A thin layer of a model conductor holds two groups of electrons. The fast group has density $n_1 = 7.4\times10^{11}\ \mathrm{cm^{-2}}$ and mobility $\mu_1 = 51000\ \mathrm{cm^2/(V\,s)}$. The slow group has density $n_2 = 5.4\times10^{10}\ \mathrm{cm^{-2}}$ and mobility $\mu_2$, which differs from curve to curve. Each group has a constant scattering time.

A magnetic field $B$ perpendicular to the layer raises its resistance. The magnetoresistance MR is this rise as a percentage of the zero-field resistance. In weak fields, $\mathrm{MR} = cB^2$, with a constant $c$ for each layer. But what counts as weak?

**(a)** For each solid curve, find the range of fields in which the formula overshoots the exact result by at most 10 %.

**(b)** Multiply each upper limit by $\mu_1$, then by $\mu_2$. Which product gives a usable rule? (Use $10000\ \mathrm{cm^2/(V\,s)} = 1\ \mathrm{T^{-1}}$.)

**(c)** Another layer has $\mu_2 = 2000\ \mathrm{cm^2/(V\,s)}$ and is otherwise the same. Up to what field does the formula stay within 10 %? And within 1 %, given that the relative overshoot grows as $B^2$?

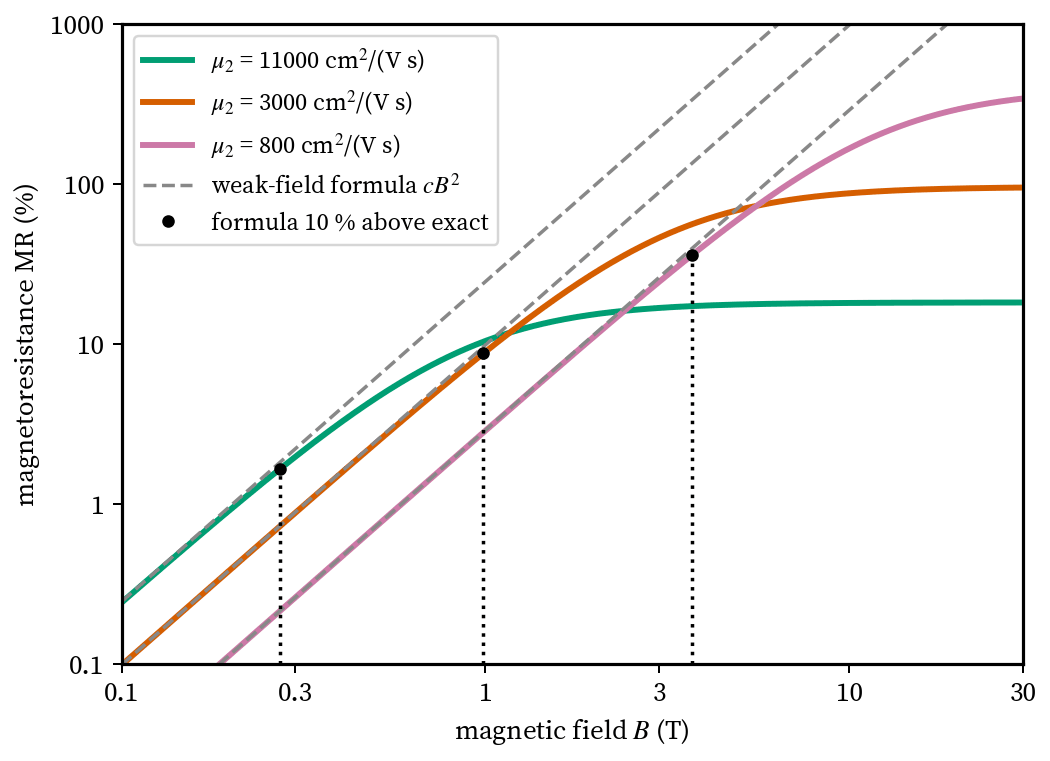

**Solution**

**(a)** Follow the dotted line from each black dot down to the field axis. The formula is good enough from zero field up to about 0.27 T (teal), 1.0 T (orange) and 3.7 T (pink).

**(b)** In units of $\mathrm{T^{-1}}$, $\mu_1 = 5.1$, while $\mu_2 = 1.1$, $0.30$ and $0.080$.

| curve | $\mu_1 B$ at the limit | $\mu_2 B$ at the limit |
|---|---|---|
| teal | 1.4 | 0.30 |
| orange | 5.1 | 0.30 |
| pink | 19 | 0.30 |

The first product varies more than tenfold; the second stays put. The rule is

$$\mu_2 B \lesssim 0.3.$$

So the slow electrons set the limit, although they carry less than 2 % of the zero-field current. The fast group, with about 14 times as many electrons, builds up a sideways Hall voltage that almost balances the magnetic force on its own electrons, even when $\mu_1B$ is large. For the slow electrons the two forces don't balance, and how they respond depends on $\mu_2B$. The rule relies on the fast electrons far outnumbering the slow ones; with similar numbers in both groups, the limit on $\mu_2B$ would also depend on the ratios $n_2/n_1$ and $\mu_2/\mu_1$.

**(c)** Here $\mu_2 = 0.20\ \mathrm{T^{-1}}$ and the densities are unchanged, so

$$B \approx \frac{0.30}{0.20\ \mathrm{T^{-1}}} = 1.5\ \mathrm{T}.$$

This falls between the orange and pink limits, as it should. A tenfold smaller overshoot needs a field smaller by $\sqrt{10}\approx3.16$: the 1 % range ends near $1.5\ \mathrm{T}/3.16 \approx 0.47\ \mathrm{T}$.